# Forces from Dirac spinors: the Hellmann–Feynman theorem with and without projectors

**Student:** I have a Dirac level in the field of a charge $Z$ and want $\langle 1/r\rangle$. You will say $dE/dZ=-\langle 1/r\rangle$. But the Dirac spectrum has no lower bound, so no variational minimum backs that up.

**Lecturer:** The proof needs an eigenvalue equation, not a minimum. First the conventions. Atomic units: $\hbar=m=e=4\pi\varepsilon_0=1$, and $c=1/\alpha$ with $\alpha$ the fine-structure constant. The nucleus is a fixed point charge, and the energy includes the rest energy $c^2$. With radial functions $u=(G,F)$ normalised by $\int_0^\infty(G^2+F^2)\,dr=1$, the equation $hu=Eu$ reads

$$\Big(c^2-\frac Zr\Big)G+c\Big(-\frac{d}{dr}+\frac{\kappa}{r}\Big)F=EG,$$
$$c\Big(\frac{d}{dr}+\frac{\kappa}{r}\Big)G+\Big(-c^2-\frac Zr\Big)F=EF,$$

where $\kappa=-1$ for $s_{1/2}$. Put $\gamma=\sqrt{\kappa^2-(Z\alpha)^2}$, assume $0<Z\alpha<|\kappa|$, and take the bound solutions that behave as $r^\gamma$ at the origin.

Differentiate $E=\langle u|hu\rangle$ with respect to $Z$:

$$\frac{dE}{dZ}=\langle \partial_Z u|hu\rangle+\Big\langle u\Big|\frac{\partial h}{\partial Z}u\Big\rangle+\langle u|h\,\partial_Z u\rangle .$$

The first term is $E\langle\partial_Z u|u\rangle$. If $h$ may be moved to the left in the third, that term is $E\langle u|\partial_Z u\rangle$. Their sum is $E\,\partial_Z\langle u|u\rangle=0$, and $\partial h/\partial Z=-1/r$ remains.

**Student:** "If it may be moved." The exponent $\gamma$ depends on $Z$, so $\partial_Z u$ is more singular than $u$.

**Lecturer:** Then compute the boundary term. For $v=(g,f)$, integration by parts gives

$$\langle u|hv\rangle-\langle hu|v\rangle=c\,\big[Fg-Gf\big]_0^\infty .$$

With $v=\partial_Z u$, the functions behave near the origin as $u\sim r^\gamma$ and $v\sim r^\gamma\ln r$. The bracket is thus bounded by a multiple of $r^{2\gamma}|\ln r|$, which tends to zero because $\gamma>0$. At infinity both functions decay exponentially. The integrals with $1/r$ behave at worst as $\int r^{2\gamma-1}|\ln r|\,dr$ at the origin and converge. So

$$\frac{dE}{dZ}=-\Big\langle\frac1r\Big\rangle .$$

**Student:** Now the closed form.

**Lecturer:** I use the Sommerfeld formula for the point-charge Dirac equation,

$$E=c^2\Big[1+\frac{(Z\alpha)^2}{(n_r+\gamma)^2}\Big]^{-1/2},$$

with $n_r=0,1,2,\dots$ for $\kappa<0$ and $n_r=1,2,\dots$ for $\kappa>0$. Define $N^2=n_r^2+2n_r\gamma+\kappa^2$. Since $\gamma^2+(Z\alpha)^2=\kappa^2$,

$$(n_r+\gamma)^2+(Z\alpha)^2=N^2,\qquad E=c^2\,\frac{n_r+\gamma}{N}.$$

The derivatives at fixed $c$ are $\gamma'=-Z\alpha^2/\gamma$ and, from $2NN'=2n_r\gamma'$, $N'=n_r\gamma'/N$. Therefore

$$\frac{dE}{dZ}=c^2\gamma'\Big[\frac1N-\frac{n_r(n_r+\gamma)}{N^3}\Big]
=c^2\gamma'\,\frac{N^2-n_r^2-n_r\gamma}{N^3}
=-\frac{Z(\kappa^2+n_r\gamma)}{\gamma N^3},$$

where $c^2\alpha^2=1$ was used. Hence

$$\boxed{\Big\langle\frac1r\Big\rangle=\frac{Z(\kappa^2+n_r\gamma)}{\gamma N^3}}$$

**Student:** I want to see that from a wave function.

**Lecturer:** Take $\kappa=-1$, $n_r=0$ and try $G=Ar^\gamma e^{-Zr}$, $F=Br^\gamma e^{-Zr}$. The $1/r$ terms of the first radial equation give $B/A=-Z\alpha/(1+\gamma)$. Its constant terms give $E=c^2+cZB/A=c^2-Z^2/(1+\gamma)=c^2\gamma$, because $Z^2=c^2(1-\gamma)(1+\gamma)$. The second equation is satisfied by the same ratio. The radial density is proportional to $r^{2\gamma}e^{-2Zr}$, so

$$\Big\langle\frac1r\Big\rangle=\frac{\Gamma(2\gamma)\,(2Z)^{-2\gamma}}{\Gamma(2\gamma+1)\,(2Z)^{-2\gamma-1}}=\frac{Z}{\gamma}.$$

The boxed formula gives the same, since $N=1$ here. For $c\to\infty$ one has $\gamma\to|\kappa|$ and $N\to n_r+|\kappa|=n$, and the box turns into $Z/n^2$.

The nuclear charge $Z$ is varied in the plot at fixed $c=1/\alpha$, and the boxed $\langle 1/r\rangle$ is divided by its limit $Z/n^2$. All the ratios start close to 1 and grow with $Z$. The growth is strongest for $2s_{1/2}$ and $2p_{1/2}$, which share one curve, somewhat weaker for $1s_{1/2}$, and slight for $2p_{3/2}$.

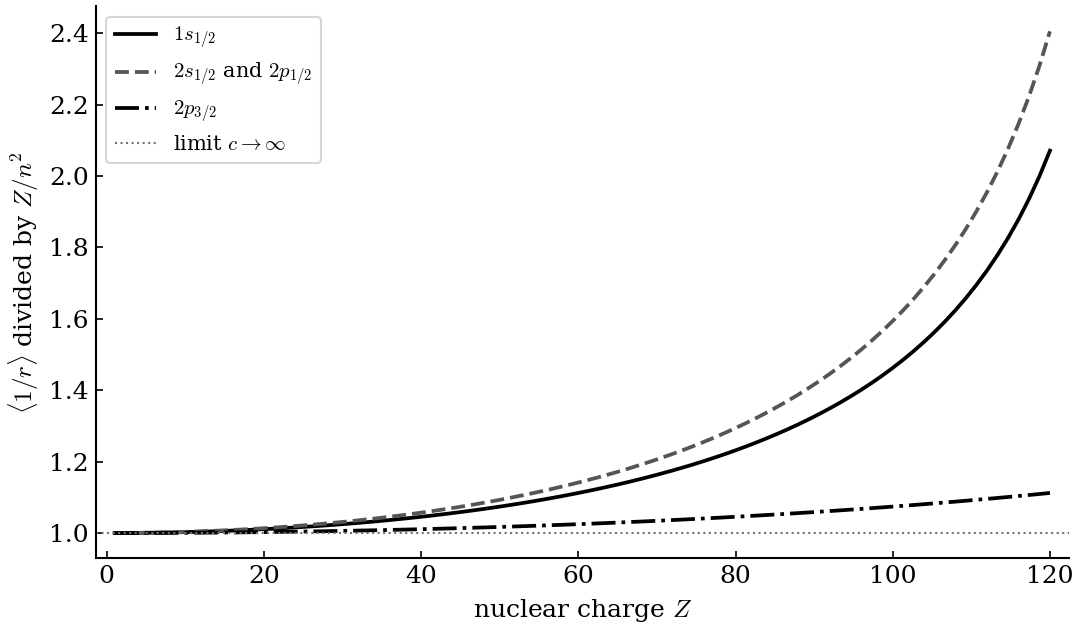

## The projector moves too

**Student:** For many electrons one uses a no-pair Hamiltonian. Surely I just replace $h$ by $H$ and keep the theorem?

**Lecturer:** The theorem survives, but the operator to differentiate is the projected one. Premises: the one-electron space is finite-dimensional and spanned by smooth functions that do not depend on the parameter $\lambda$. In that space

$$H(\lambda)=\sum_i h(i;\lambda)+\sum_{i<j}\frac1{r_{ij}} .$$

A projector $p(\lambda)$ selects positive-energy spinors, $q=1-p$ selects the rest, and $P=p\otimes p\otimes\cdots\otimes p$ has one factor per electron. Let $H_+=PHP$ have a normalised eigenstate $\Psi=P\Psi$ with energy $E$, and let everything be differentiable in $\lambda$. A prime means $d/d\lambda$.

The earlier argument, applied to $H_+$, gives $E'=\langle\Psi|H_+'|\Psi\rangle$. The product rule and $P\Psi=\Psi$ then give

$$E'=\langle\Psi|H'|\Psi\rangle+2\,\mathrm{Re}\,\langle H\Psi|P'\Psi\rangle .$$

**Student:** The last term should vanish. $\Psi$ is an eigenstate, so $H\Psi=E\Psi$.

**Lecturer:** No. It is an eigenstate of $PHP$, which says $PH\Psi=E\Psi$. The part $(1-P)H\Psi$ is left free, and that is the part $P'\Psi$ probes. To see this, differentiate $p^2=p$:

$$p'p+pp'=p'\quad\Rightarrow\quad pp'p=0 .$$

So $p'p=qp'p$: the derivative carries a positive-energy spinor into the complement. Now define

$$k=[p',p]=p'p-pp',\qquad K=\sum_i k(i).$$

Since $p$ and $p'$ are Hermitian, $k^\dagger=-k$. Also $kp=p'p-pp'p=p'p$. In $P'\Psi$ the product rule differentiates one factor at a time, and the other factors leave $\Psi$ unchanged. Hence

$$P'\Psi=\sum_i p'(i)\Psi=K\Psi .$$

Using $K^\dagger=-K$,

$$2\,\mathrm{Re}\,\langle H\Psi|K\Psi\rangle=\langle\Psi|HK|\Psi\rangle-\langle\Psi|KH|\Psi\rangle ,$$

and therefore

$$\boxed{E'=\langle\Psi|H'|\Psi\rangle+\langle\Psi|[H,K]|\Psi\rangle}$$

**Student:** A commutator with some operator $K$. What does it mean?

**Lecturer:** It is a slope. Rotate the state by the unitary operator $e^{tK}$, which mixes positive-energy spinors with the complement:

$$\frac{d}{dt}\Big|_{t=0}\langle e^{tK}\Psi|H|e^{tK}\Psi\rangle=\langle\Psi|[H,K]|\Psi\rangle .$$

If the energy is stationary under all electron–positron rotations, it is stationary under this one, and the extra term is zero. It is also zero if $p'=0$. A free-particle projector built in the fixed one-electron space is such a case when $\lambda$ is a nuclear position, because the free Dirac operator contains no nuclei.

**Student:** And if the projector comes from an operator that does contain the nuclei?

**Lecturer:** Let $h_P(\lambda)$ define it, with eigenvalues $\epsilon_r$ on the positive side and $\epsilon_s$ on the negative side of a gap. Differentiate $[h_P,p]=0$ and take the element between $\langle s|$ and $|r\rangle$, where $p|r\rangle=|r\rangle$ and $\langle s|p=0$:

$$\langle s|h_P'|r\rangle+(\epsilon_s-\epsilon_r)\langle s|p'|r\rangle=0
\quad\Rightarrow\quad
\langle s|k|r\rangle=\frac{\langle s|h_P'|r\rangle}{\epsilon_r-\epsilon_s}.$$

**Student:** Then why did the single Dirac level need no such term?

**Lecturer:** There $p$ can be taken from $h$ itself. The state obeys $hu=Eu$ in the full space, so $qhu=0$ and the slope vanishes.

## Dirac–Hartree–Fock

**Student:** Your boxed result assumes an eigenstate of $H_+$. For a Hartree–Fock determinant I don't want to assume that.

**Lecturer:** Then it needs its own proof. Let $\Phi$ be a determinant of orthonormal spinors $\varphi_i$ with energy

$$E=\sum_i\langle i|h|i\rangle+\frac12\sum_{ij}\big(\langle ij|r_{12}^{-1}|ij\rangle-\langle ij|r_{12}^{-1}|ji\rangle\big).$$

Varying the spinors gives $\delta E=2\,\mathrm{Re}\sum_i\langle\delta\varphi_i|f\varphi_i\rangle$, where $f$ is $h$ plus the Coulomb and exchange operators of the occupied spinors. The factor $1/2$ is cancelled because each pair is varied in both places.

Suppose first that the equations are solved inside a prescribed positive-energy space, so $\varphi_i=p\varphi_i$ and $pf\varphi_i=\epsilon_i\varphi_i$. Then

$$\varphi_i'=p'\varphi_i+p\varphi_i'=k\varphi_i+p\varphi_i' .$$

The second part contributes

$$2\,\mathrm{Re}\,\langle p\varphi_i'|f\varphi_i\rangle=2\,\mathrm{Re}\,\langle\varphi_i'|pf\varphi_i\rangle=\epsilon_i\,\langle\varphi_i|\varphi_i\rangle'=0 ,$$

so

$$E'=\langle\Phi|H'|\Phi\rangle+2\,\mathrm{Re}\sum_i\langle k\varphi_i|f\varphi_i\rangle .$$

In Dirac–Hartree–Fock the spinors solve $f\varphi_i=\epsilon_i\varphi_i$ in the full space, and $p$ is the positive-energy projector of $f$ itself. Then $\langle k\varphi_i|f\varphi_i\rangle=\epsilon_i\langle k\varphi_i|\varphi_i\rangle=0$, because $k\varphi_i$ lies in the complement. Thus

$$E'_{\rm DHF}=\langle\Phi|H'|\Phi\rangle .$$

**Student:** So a correlated state built on those spinors is safe as well?

**Lecturer:** That does not follow. The condition was proved for $\Phi$. For a correlated $\Psi$ the term is $\langle\Psi|[H,K]|\Psi\rangle$, and it has to be evaluated with $\Psi$.

Now let $\lambda$ be a nuclear position $\mathbf X_A$. It enters through $-Z_A/|\mathbf r-\mathbf X_A|$ and the nuclear repulsion, so with the electron number density $\rho$ the force $-\partial E/\partial\mathbf X_A$ is

$$\mathbf F_A=Z_A\int\rho(\mathbf r)\frac{\mathbf r-\mathbf X_A}{|\mathbf r-\mathbf X_A|^3}\,d^3r+\sum_{B\ne A}Z_AZ_B\frac{\mathbf X_A-\mathbf X_B}{|\mathbf X_A-\mathbf X_B|^3}.$$

The density $\rho=\sum_i\varphi_i^\dagger\varphi_i$ contains large and small components.

## An Au–H bond in numbers

**Student:** Show me a case where I can check every integral.

**Lecturer:** Take the Au–H unit of a hydrogen atom on a gold contact and reduce it to a model. One electron pair sits between a proton and a rigid, point-like gold core of assumed charge $Q=$ 1. The pair's basis is centred at a fixed origin. On one side, at an assumed distance $R=$ 0.2 Å, is the proton; on the opposite side, at an assumed $a=$ 1.3 Å, is the core. The large-component function is $g\propto e^{-\zeta r^2}$ with an assumed $\zeta=$ 1.2 Å$^{-2}$. The results are the model's.

For a spin function $\chi$ the basis is

$$L=g\chi,\qquad S=\frac{\boldsymbol\sigma\cdot\mathbf p\,g\chi}{b},\qquad b^2=\langle g|\mathbf p^2|g\rangle=3\zeta ,$$

with $L$ in the upper and $S$ in the lower components. The occupied spinors are $\varphi_\pm=\cos\theta\,L_\pm+\sin\theta\,S_\pm$ for spin up and down. The angle $\theta$ is an electron–positron rotation.

**Student:** You owe me an exchange integral.

**Lecturer:** It is zero. Since $\boldsymbol\sigma\cdot\mathbf p\,g=2i\zeta(\boldsymbol\sigma\cdot\mathbf r)g$ and $(\boldsymbol\sigma\cdot\mathbf r)^2=r^2$, both parts of $\varphi_+^\dagger\varphi_-$ are proportional to $\chi_+^\dagger\chi_-=0$ at every point.

With $\eta=2\zeta$ the normalised densities are $\rho_L=(\eta/\pi)^{3/2}e^{-\eta r^2}$ and $\rho_S=\tfrac23\eta r^2\rho_L$. The first has the potential $v_L(r)=\mathrm{erf}(\sqrt\eta\,r)/r$. The factor $r^2$ in the second is produced by $-\partial/\partial\eta$ acting on $e^{-\eta r^2}$, which gives

$$v_S(r)=v_L(r)-w(r),\qquad w(r)=\frac23\sqrt{\frac\eta\pi}\,e^{-\eta r^2}.$$

For the repulsion, integration by parts gives $J_{LL}=\int\rho_Lv_L\,d^3r=\sqrt{2\eta/\pi}\equiv J_0$. Next, $\int\rho_Lw\,d^3r=J_0/6$ and $\int\rho_Sw\,d^3r=J_0/12$. So $J_{LS}=\tfrac56J_0$ and $J_{SS}=\tfrac56J_0-\tfrac1{12}J_0=\tfrac34J_0$. With $s=\sin^2\theta$ the pair repulsion is

$$J=J_0\big[(1-s)^2+\tfrac53s(1-s)+\tfrac34s^2\big]=J_0\Big(1-\frac s3+\frac{s^2}{12}\Big).$$

Let $V_X=-v_X(R)-Qv_X(a)$ for $X=L,S$. Subtracting the rest energy $c^2$ per electron, a constant that exerts no force, leaves

$$E(\theta,R)=2\big[V_L\cos^2\theta+(V_S-2c^2)\sin^2\theta+cb\sin2\theta\big]+J+\frac{Q}{R+a}.$$

The Dirac–Hartree–Fock condition $\partial E/\partial\theta=0$ is

$$2\big[-\Delta\sin2\theta+2cb\cos2\theta\big]+J_0\sin2\theta\Big(\frac s6-\frac13\Big)=0,$$

with $\Delta=2c^2+V_L-V_S$. Its positive-energy root is $\theta=$ 0.00366 rad. Counting a force as positive when it points away from the pair, the proton feels

$$F=2\big[\cos^2\theta\,v_L'(R)+\sin^2\theta\,v_S'(R)\big]+\frac{Q}{(R+a)^2},$$

which is −8.813 eV/Å. The core feels the analogous force with $v_X'(a)$ in place of $v_X'(R)$ and the electronic term multiplied by $Q$: −9.896 eV/Å. Both are negative, so both centres are pulled towards the pair.

**Student:** I don't trust it until I have moved the proton myself.

**Lecturer:** Solve for $\theta$ again with the proton shifted by 0.001 bohr either way. Minus the central difference quotient of the two energies is −8.813 eV/Å. No projector term was added.

**Student:** Then show me one that survives.

**Lecturer:** Take the projector from the bare one-electron matrix, without electron repulsion. Its positive-energy spinor has

$$\tan2\theta_0=\frac{2cb}{\Delta},\qquad \theta_0'(R)=-\frac{cb\,\Delta'}{\Delta^2+4c^2b^2},\qquad \Delta'=-w'(R)=2\eta R\,w(R).$$

The positive-energy space now holds one spinor per spin, so the two-electron state is fixed by $\theta_0(R)$. The bare part of $\partial E/\partial\theta$ vanishes at $\theta_0$, and the repulsion leaves

$$\frac{dE}{dR}-\frac{\partial E}{\partial R}=J_0\sin2\theta_0\Big(\frac{\sin^2\theta_0}{6}-\frac13\Big)\theta_0'(R).$$

Its contribution to the force on the proton is minus this value, −1.14 × 10⁻⁹ eV/Å. Relative to the Dirac–Hartree–Fock force its magnitude is 1.29 × 10⁻¹⁰. In the Dirac–Hartree–Fock solution the corresponding term is zero, because there $\partial E/\partial\theta=0$.